Appendix: The strip-yield crack, built up in seven problems

Conventions. A plate fills the x–y plane and is loaded in tension along y. The crack occupies y = 0, |x| < a. On its extension, a < |x| < c, lie two strips of zero height, the yield zones, in which the faces are held together by a constant tensile stress Y. The remote stress is σyy = s with 0 < s < Y, and the other remote stresses vanish. Outside the strips the plate is linear elastic, homogeneous and isotropic, with Young's modulus E and Poisson's ratio ν, and strains are small. Tension is positive. E′ = E in plane stress and E′ = E/(1 − ν²) in plane strain. The derivation is written for plane stress; plane strain follows on replacing E by E/(1 − ν²) and ν by ν/(1 − ν). The position is z = x + iy, and a prime on a function of z is its derivative. The root √(z² − c²) has its cut on |x| < c and approaches z at large |z|. The opening Δ(x) is the distance between the upper and lower faces, and d = Δ(a) is the crack-tip opening.

Problem 1. Elastic fields from one analytic function

Let Z(z) be analytic off the cut y = 0, |x| ≤ c and real on the rest of the x axis. Let Φ′ = Z, and let T be a real constant. Show that

σxx = Re Z − y Im Z′ + T,
σyy = Re Z + y Im Z′,
σxy = −y Re Z′

is an elastic field, and find the slope of the opening.

Solution. For an analytic function f, ∂f/∂x = f′ and ∂f/∂y = i f′. Hence ∂(Re f)/∂y = −Im f′ and ∂(Im f)/∂y = Re f′. The two equilibrium equations become

∂σxx/∂x + ∂σxy/∂y = (Re Z′ − y Im Z″) + (−Re Z′ + y Im Z″) = 0,
∂σxy/∂x + ∂σyy/∂y = −y Re Z″ + (−Im Z′ + Im Z′ + y Re Z″) = 0.

Take the displacements

E ux = (1 − ν) Re Φ − (1 + ν) y Im Z + T x,
E uy = 2 Im Φ − (1 + ν) y Re Z − ν T y.

Differentiation gives

E ∂ux/∂x = (1 − ν) Re Z − (1 + ν) y Im Z′ + T = σxx − ν σyy,
E ∂uy/∂y = (1 − ν) Re Z + (1 + ν) y Im Z′ − ν T = σyy − ν σxx,
E (∂ux/∂y + ∂uy/∂x) = −2(1 + ν) y Re Z′ = 2(1 + ν) σxy.

These are Hooke's law in plane stress, so the field is elastic.

Since Z is real on the x axis outside the cut, the reflection principle makes its values at z and at the conjugate point complex conjugates. With the constant in Φ chosen real on the axis at x > c, uy is odd in y. The opening is then twice the displacement of the upper face:

Δ(x) = (4/E′) Im Φ(x + i0),  dΔ/dx = (4/E′) Im Z(x + i0).   (1)

The constant T does not enter the opening.

Problem 2. The crack without cohesive stress

Let the whole cut |x| < c be free of traction under the remote stress s. Find Z, the opening and the stress intensity factor K, defined by σyy → K/√(2πρ) at a small distance ρ ahead of the tip.

Solution. Take

Z = s z/√(z² − c²),  T = −s.

At large |z|, Z → s and y Z′ → 0, so σyy → s, σxx → s − s = 0 and σxy → 0. On the upper face √(z² − c²) = i√(c² − x²), so Z is imaginary there and σyy = 0. The factor y makes σxy vanish as well. The faces are therefore free.

An antiderivative is Φ = s√(z² − c²), and equation (1) gives

Δ(x) = (4/E′) s √(c² − x²).

Ahead of the tip, at x = c + ρ, the root tends to √(2cρ), so σyy → s c/√(2cρ). Comparison with the definition gives

K = s√(πc).

Without cohesive stress the tip thus carries an infinite stress for any s > 0.

Problem 3. A bounded field that carries the cohesive stress

Define the angle β by cos β = a/c, with 0 < β < π/2. Show that

G(z) = (2Y/π) arctan w,  w = tan β · z/√(z² − c²),

gives σyy = 0 on the crack faces and σyy = Y on the faces of the yield zones. Find its values on the upper face and at infinity.

Solution. First, G must be analytic off the cut. From

w² = tan²β/(1 − c²/z²)

it follows that w is imaginary or zero only if z is real with |z| < c. Off the cut Re w therefore never vanishes. On the imaginary axis w = tan β · |y|/√(y² + c²) is positive, so Re w > 0 everywhere off the cut. The principal arctangent is analytic for Re w > 0, and G is real on the x axis at |x| > c. The construction of Problem 1 applies.

Next, write a point of the upper face with x > 0 as x = c cos θ, 0 < θ < π/2. There √(z² − c²) = i c sin θ, and

w = −i tan β/tan θ.

On the crack, x < a means θ > β, so |w| < 1 and

G = −i (2Y/π) artanh(tan β/tan θ).

This is imaginary, hence σyy = 0.

In the zone, a < x < c means θ < β and |w| > 1. For Re w > 0 the identity arctan w = π/2 − arctan(1/w) holds. Its limit on the face, with 1/w = i tan θ/tan β, is

G = Y − i (2Y/π) artanh(tan θ/tan β).   (2)

The real part is Y, hence σyy = Y. This stress pulls the upper face down and the lower face up, so it closes the crack.

The function w is even in z. At −x on the upper face G is therefore the complex conjugate of its value at x: the real part is even in x, and the imaginary part is odd. The left zone carries the same stress Y. At x = ±a the singularity of G is logarithmic, so y G′ stays bounded there and no concentrated force acts.

At infinity w → tan β, and therefore

G → 2Yβ/π.   (3)

Problem 4. Where the yield zones end

Combine the fields of Problems 2 and 3 for a given remote stress s. Show that a bounded stress without overlap of the faces requires

c = a sec(πs/(2Y)).

Find the stresses on the line of the zone and ahead of it.

Solution. The function z/√(z² − c²) adds no stress σyy to the faces. Hence

Z = G(z) + A z/√(z² − c²),  T = −s

meets the conditions on the crack and in the zones for any real A. The remote condition Z → s and equation (3) fix the constant:

A = s − 2Yβ/π.

By Problem 2 the second term has the stress intensity factor

K at c = A√(πc) = s√(πc) − 2Yβ√(c/π).

The first part comes from the load, the second from the cohesive stress.

If A > 0, the stress ahead of c is infinite. If A < 0, the faces overlap. To see this, compare the two contributions to the opening close to c. The second term of Z contributes (4/E′) A √(c² − x²), which is negative. The slope due to G tends to zero at θ → 0 by equation (2), so its contribution vanishes faster than c − x and cannot compensate a term that varies as √(c − x). Both cases are excluded, and A = 0:

β = πs/(2Y),  c = a/cos β = a sec(πs/(2Y)).   (4)

The full solution is now Z = G. On the line of the zone σyy = Y, σxx = Y − s and σxy = 0, and in plane stress σzz = 0. As 0 < s < Y, the largest difference of principal stresses is Y. This is Tresca's yield condition for a material whose yield stress in uniaxial tension is Y.

Ahead of the zone, x > c,

σyy = (2Y/π) arctan[tan β · x/√(x² − c²)].

The argument falls steadily from infinity at x = c to tan β at large x. The stress therefore joins the zone continuously at Y and falls to s.

Problem 5. The crack-tip opening

Show that

d = (8Ya/(πE′)) ln sec(πs/(2Y)).

Solution. In the right zone equations (1) and (2) give

dΔ/dx = −(8Y/(πE′)) artanh(tan θ/tan β),  x = c cos θ.

The faces meet at x = c. The slope is odd in x, so the opening is even and they meet at x = −c too. Integration from a to c, with dx = −c sin θ dθ, yields

d = (8Yc/(πE′)) J,  J = ∫₀^β artanh(tan θ/tan β) sin θ dθ.

Integrate by parts, with −(cos θ − cos β) as the antiderivative of sin θ. At θ = 0 the inverse hyperbolic tangent vanishes. At θ = β it diverges as a logarithm while its factor vanishes linearly. Both boundary terms are zero. The remaining derivative is

d/dθ artanh(tan θ/tan β) = tan β sec²θ/(tan²β − tan²θ)
= sin β cos β/(cos²θ − cos²β).

One factor of the denominator cancels against cos θ − cos β:

J = sin β cos β ∫₀^β dθ/(cos θ + cos β).

The integrand has the antiderivative

(1/sin β) ln[cos((θ − β)/2)/cos((θ + β)/2)],

because differentiation of the logarithm gives

½ tan((θ + β)/2) − ½ tan((θ − β)/2) = sin β/(cos θ + cos β).

At θ = β the logarithm is ln(1/cos β), and at θ = 0 it is zero. Thus

J = cos β ln sec β.

With c cos β = a and β = πs/(2Y),

d = (8Ya/(πE′)) ln sec(πs/(2Y)).   (5)

Problem 6. The limit of small load

Let r = c − a be the length of one zone, and let K = s√(πa) be the stress intensity factor of a traction-free crack of half length a. Find r and d to leading order in s/Y, the first corrections, and the sign of the error made by the leading terms.

Solution. For small β,

sec β − 1 = β²/2 + 5β⁴/24 + …,
ln sec β = β²/2 + β⁴/12 + ….

With β = πs/(2Y), the leading terms of equations (4) and (5) are

r₀ = aβ²/2 = π²s²a/(8Y²) = πK²/(8Y²),
d₀ = (8Ya/(πE′)) β²/2 = πs²a/(E′Y) = K²/(E′Y).   (6)

Division by these terms gives the corrections

r/r₀ = 1 + 5β²/12 + …,
d/d₀ = 1 + β²/6 + ….

To leading order, both lengths depend on the load and the crack length through K alone.

The sign of the error follows without the series. For 0 < β < π/2, tan β > β and sec β > 1. The derivative of sec β − 1 is sec β tan β, and that of ln sec β is tan β. Both exceed β, the derivative of β²/2. All three functions vanish at β = 0, so sec β − 1 > β²/2 and ln sec β > β²/2. The leading terms underestimate both the zone length and the tip opening at every load 0 < s < Y.

Problem 7. A copper foil

A copper foil has an assumed yield stress of 200 MPa. It contains a through crack of assumed half length a = 0.5 mm and carries an assumed remote stress s = 80 MPa. Treat the foil as an infinite plate in plane stress that stays flat, with no hardening in the yield zones. Its grains are taken as randomly oriented, perfectly bonded and numerous enough for an isotropic modulus. Find (a) the modulus, (b) the zone length and the tip opening, (c) the values from the small-load formulas, and (d) the remote stress at which the tip opening reaches an assumed critical value of 1000 nm.

Solution. (a) The compiled room-temperature elastic constants of copper (Blaschke) are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa. The bulk modulus of the cubic aggregate is

B = (C11 + 2C12)/3 = 137 GPa.

The Voigt and Reuss averages bound the shear modulus from above and below:

GV = (C11 − C12 + 3C44)/5 = 54.8 GPa,
GR = 5(C11 − C12)C44/[4C44 + 3(C11 − C12)] = 40.1 GPa.

Young's modulus E = 9BG/(3B + G) increases with the shear modulus G, because its derivative 27B²/(3B + G)² is positive. It therefore lies between 110 GPa and 145 GPa. The model takes Hill's mean G = (GV + GR)/2, which gives

E = 128 GPa.

(b) By the Tresca result of Problem 4 the cohesive stress is the yield stress, Y = 200 MPa. The load ratio is s/Y = 0.400, and β = πs/(2Y) = 0.628 rad. Equation (4) gives

c = a sec β = 0.618 mm,
r = c − a = 0.118 mm.

The modulus does not enter r. Equation (5), with E′ = E, gives

d = (8Ya/(πE)) ln sec β = 423 nm.

Since d varies as 1/E, the two bounds on the modulus confine the tip opening to the range from 372 nm to 492 nm.

(c) The stress intensity factor is K = s√(πa) = 3.17 MPa √m. Equation (6) gives

r₀ = πK²/(8Y²) = 0.0987 mm,
d₀ = K²/(EY) = 394 nm.

The full results are larger by the factors r/r₀ = 1.20 and d/d₀ = 1.07. The zone length departs more from its small-load value than the tip opening does, in line with the corrections 5β²/12 and β²/6 of Problem 6.

(d) Set d in equation (5) equal to the critical opening d* and solve for the stress. First,

sec β* = exp[πE d*/(8Ya)] = 1.65.

The stress follows from β* = πs*/(2Y):

s* = (2Y/π) arccos{exp[−πE d*/(8Ya)]} = 117 MPa.

At this load each zone has the length

r* = a(sec β* − 1) = 0.326 mm.

For the model foil, a tip opening of 1000 nm is thus reached at the fraction s*/Y = 0.586 of the yield stress.

The plot below shows the tip opening d from equation (5) and its small-load value d₀ from equation (6) against the remote stress, for a = 0.5 mm, Y = 200 MPa and E = 128 GPa. The curves separate as the load grows, and the small-load formula reaches the critical opening only at 128 MPa, above s* = 117 MPa.

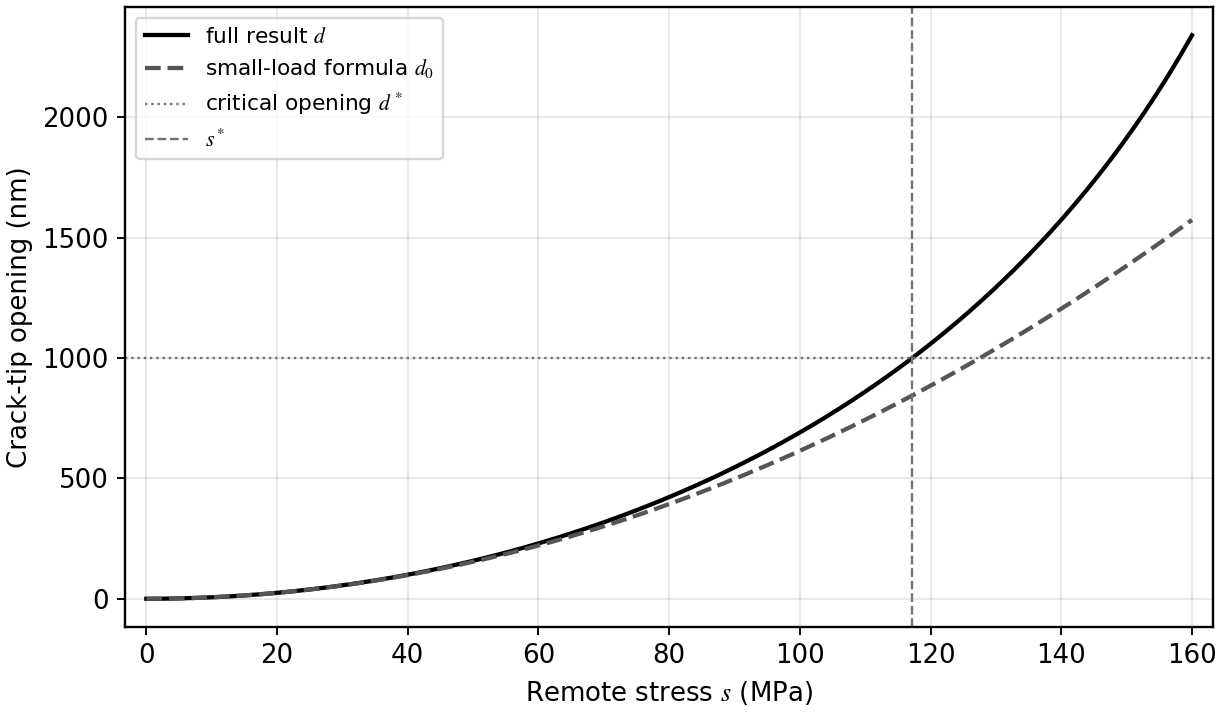

